DESORPTION ENERGIES FROM LOGARITHMIC COMPLETION
Model of a chlorinated GaN surface with disorder

1. Data and question

Two identically prepared samples carry a chlorinated layer. Each is held at constant temperature, with no further chlorine supply. θ(t) is the removed amount divided by the amount of modified layer at t = 0. The values below are made for this exercise and rounded to two decimals.

Run 1, T₁ = 500 K:
θ = 0.12 at 10 s
θ = 0.29 at 100 s
θ = 0.53 at 1000 s
θ = 0.76 at 10000 s

Run 2, T₂ = 550 K:
θ = 0.17 at 1 s
θ = 0.39 at 10 s
θ = 0.65 at 100 s
θ = 0.86 at 1000 s

Standard errors: u_θ = 0.01 for each fraction, u_T = 1 K for each temperature. All errors are independent; times carry none.

Wanted: mean desorption energy E_m, its spread s, and the attempt frequency ν.

2. Model

Premises:
• Sites desorb independently and by first-order kinetics, without redeposition.
• Unmodified GaN stays in place.
• All sites share one ν, independent of T.
• Site energies E are Gaussian with mean E_m and standard deviation s, the same in both samples.
• kT ≪ s, where k is Boltzmann's constant.

A site of energy E has been emptied by time t with probability

P(E,t) = 1 − exp[−νt exp(−E/kT)].

Put ε = kT ln(νt). Then

P = 1 − exp[−e^(−(E−ε)/kT)].

Introduce a random number G, independent of E, with distribution function exp(−e^(−g)). Then P is the probability that G > (E−ε)/kT, that is, E − kTG < ε. Averaging over E gives

θ(t) = Prob(X < ε), X = E − kTG.

So the kinetics act as an added random energy −kTG.

Moments of G: its density is exp(−g − e^(−g)). With w = e^(−g),

⟨e^(qG)⟩ = ∫₀^∞ w^(−q) e^(−w) dw = Γ(1−q), q < 1,
ln Γ(1−q) = γq + π²q²/12 + ζ(3)q³/3 + …

Hence G has mean γ = 0.5772 (Euler's constant), variance π²/6 and third cumulant 2ζ(3). For X:

mean = E_m − γkT
variance σ² = s² + π²(kT)²/6
skewness = −2ζ(3)(kT/σ)³

The nth cumulant of X, n ≥ 3, divided by σⁿ is proportional to (kT/σ)ⁿ. The variance correction is of second order in kT/s; the departures from normal shape start at third order. Keeping second order, X is replaced by a normal variable:

θ ≈ Φ((E* − E_m)/σ), E* = kT[ln(νt) + γ].

Φ is the standard normal distribution function, φ its density.

3. Straight-line form

Let z = Φ⁻¹(θ). In logarithms t is in s and ν in s⁻¹. Then

z = b(ln t − L)
b = kT/σ
L = E_m/kT − ln ν − γ

L is the logarithm of the time at which θ = 1/2. Completion measured by z advances linearly with ln t. One temperature yields s from b, but L fixes only a combination of E_m and ν. The second temperature separates them.

4. Inversion

Normal quantiles, in order of time:
Run 1: z = −1.17, −0.553, 0.0753, 0.706
Run 2: z = −0.954, −0.279, 0.385, 1.08

Unweighted least squares with x = ln t, S = Σ(x_j − x̄)²:

b = Σ(x_j − x̄)z_j / S, L = x̄ − z̄/b.

Run 1: b₁ = 0.272, L₁ = 6.63
Run 2: b₂ = 0.294, L₂ = 3.26

z = Φ⁻¹(θ) is plotted against time on a logarithmic axis, with the data as points and the least-squares fits as lines, for run 1 at 500 K and run 2 at 550 K. The points of each run lie close to a straight line. The lines cross z = 0, half completion, at 750 s in run 1 and already at 26 s in run 2.

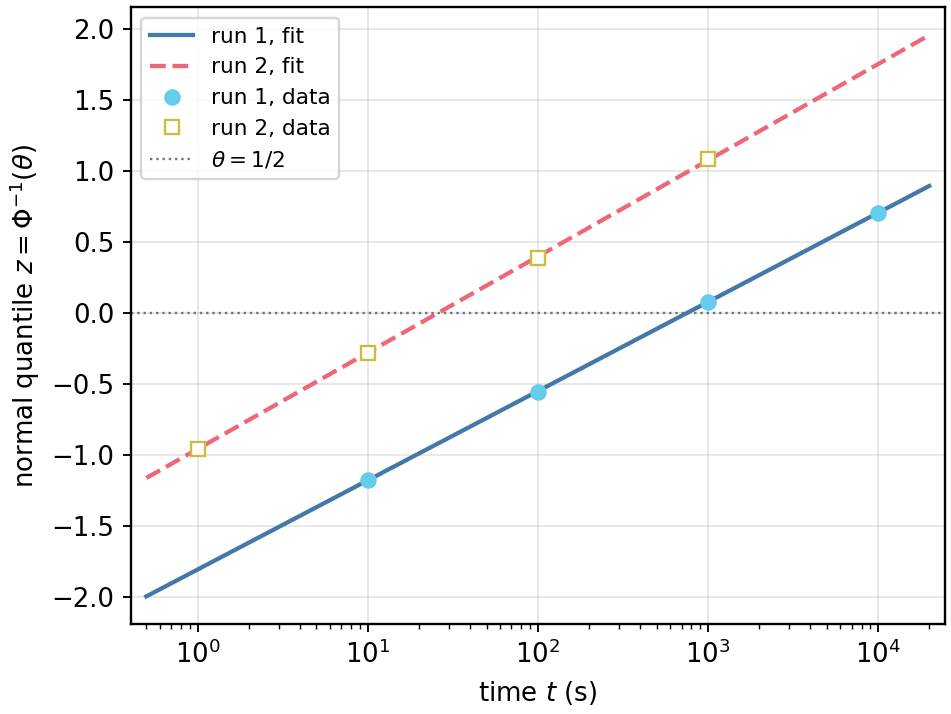

Spread. From σ = kT/b, the kinetic variance is subtracted:

s = kT √(1/b² − π²/6).

The runs give 148 meV and 149 meV. Their mean is s = 149 meV.

Energy and frequency. Put λ = ln ν + γ and D = T₂ − T₁. The two medians obey

E_m = kT₁(L₁ + λ) = kT₂(L₂ + λ),

so that

E_m = kT₁T₂(L₁ − L₂)/D
λ = (T₁L₁ − T₂L₂)/D

Result: E_m = 1.60 eV, ln ν = 29.9, ν = 9.3 × 10¹² s⁻¹.

5. How the errors carry through

All steps are to first order in the errors.

Fractions to quantiles: dΦ/dz = φ gives δz_j = δθ_j/φ(z_j). The same error in θ counts for more in the tails.

Quantiles to line parameters:

δb = Σ (x_j − x̄)δz_j / S
δL = −(1/b) Σ [1/4 + (L − x̄)(x_j − x̄)/S] δz_j

The second line follows from δL = −δz̄/b + z̄δb/b² and z̄ = −b(L − x̄). Squaring and adding independent terms:

u_b² = u_θ² Σ [(x_j − x̄)/(Sφ_j)]²
u_L² = (u_θ/b)² Σ {[1/4 + (L − x̄)(x_j − x̄)/S]/φ_j}²

Run 1: u_b = 0.0079, u_L = 0.061
Run 2: u_b = 0.0080, u_L = 0.060

Spread: at fixed b, s is proportional to T. At fixed T, ∂s/∂b = −(kT)²/(s b³). Therefore, for each run,

u_s² = [(kT)² u_b/(s b³)]² + (s u_T/T)².

The mean of the two has standard error ½√(u_s1² + u_s2²) = 3.4 meV. The two estimates of s differ by less than their combined standard error √(u_s1² + u_s2²), which is consistent with a temperature-independent spread.

Energy:

u_E² = (kT₁T₂/D)²(u_L1² + u_L2²) + E_m²{[T₂/(T₁D)]² + [T₁/(T₂D)]²}u_T².

The fractions contribute 0.040 eV, the temperatures 0.046 eV.

Frequency:

u_λ² = (T₁²u_L1² + T₂²u_L2²)/D² + [(L₁ − L₂)/D²]²(T₁² + T₂²)u_T².

Since γ is a constant, u_λ is also the standard error of ln ν.

Answer, with one standard error:
E_m = 1.60 ± 0.06 eV
s = 149 ± 3 meV
ln ν = 29.9 ± 1.3, a factor 3.8 either way in ν

6. Check without the normal replacement

Insert the inferred values into the original average,

θ(t) = ∫ φ(y){1 − exp[−νt e^(−(E_m + sy)/kT)]} dy,

with y from −∞ to ∞. The largest deviation from the eight data is 0.0046, below u_θ.

7. Correlated errors and a prediction

At temperature T the inferred parameters give

L(T) = E_m/kT − λ = [T₁(T₂ − T)L₁ + T₂(T − T₁)L₂]/(TD).

The weights of L₁ and L₂ add to 1. For T = 525 K, L = 4.86. The fraction errors alone give it a standard error of 0.043, smaller than that of either measured L. Treating the errors of E_m and λ as independent would give 1.3: both derive from the same L₁ and L₂, and their errors largely cancel in L(T).

With σ evaluated at this T, the time to reach θ = 0.90 is

t = exp[L + Φ⁻¹(θ)σ/kT] s = 1.2 × 10⁴ s,

which is 92 times the time to half completion. The factor exp[Φ⁻¹(θ)σ/kT] contains neither E_m nor ν: at given T, the spread sets how long the last part of the removal takes relative to the first half.